A scanning tunnelling microscope tip draws a line on hydrogen-covered silicon, and electrons landing on the hydrogen atoms knock some of them off. How wide is the stripe within which more than half the hydrogen is gone? The curves below are calculated for a Gaussian electron spot of fixed size, with each electron acting independently. They don't show the removed fraction, but it can be derived from them.

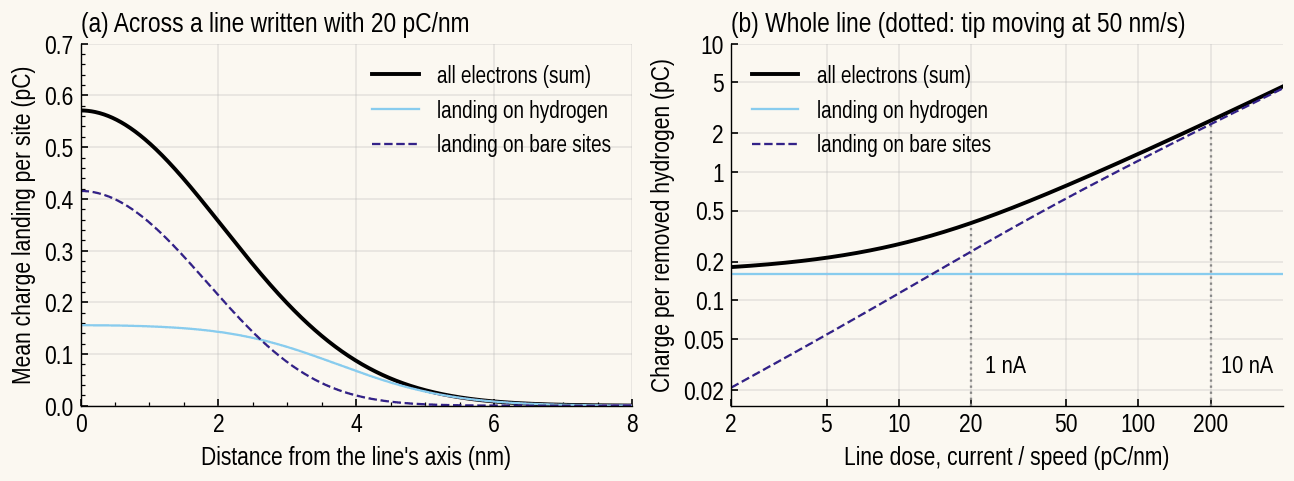

Let $Y$ be the probability that an electron landing on a hydrogen removes it, and $e$ the elementary charge. Consider sites at one distance from the axis, where a fraction $\theta$ of the hydrogen is removed. If $\langle N_H\rangle$ electrons per site land on hydrogen on average, the expected number of removals per site is $Y\langle N_H\rangle$. A site can lose its hydrogen only once, so this number is $\theta$. The mean charge landing on hydrogen is therefore

$$q_H=e\langle N_H\rangle=Q_0\,\theta,\qquad Q_0=\frac{e}{Y}.$$

Summed over the whole line, the charge landing on hydrogen, divided by the number of hydrogens removed, is $Q_0$ at any dose. That is the flat line in (b), at 0.16 pC.

The stripe's edge, $\theta=\tfrac12$, thus lies where the light blue curve in (a) passes 0.08 pC. Find that distance and double it: this is the width.

The black curve gives an independent check. For random arrivals with mean total charge $q$ per site, hydrogen survives with probability $e^{-q/Q_0}$. Half survives when

$$q=Q_0\ln 2\approx0.11\ \text{pC}.$$

Go straight up from your edge to the black curve and compare.

The same condition predicts a line that isn't drawn. Doubling the dose doubles the black curve everywhere, so the new edge lies where the present curve reads 0.055 pC, near 4.5 nm. The new width is about 9 nm. Set it beside your first result to see how little width a second full dose buys: most of the added charge lands near the axis, where the dashed curve shows that electrons were already falling mainly on bare sites.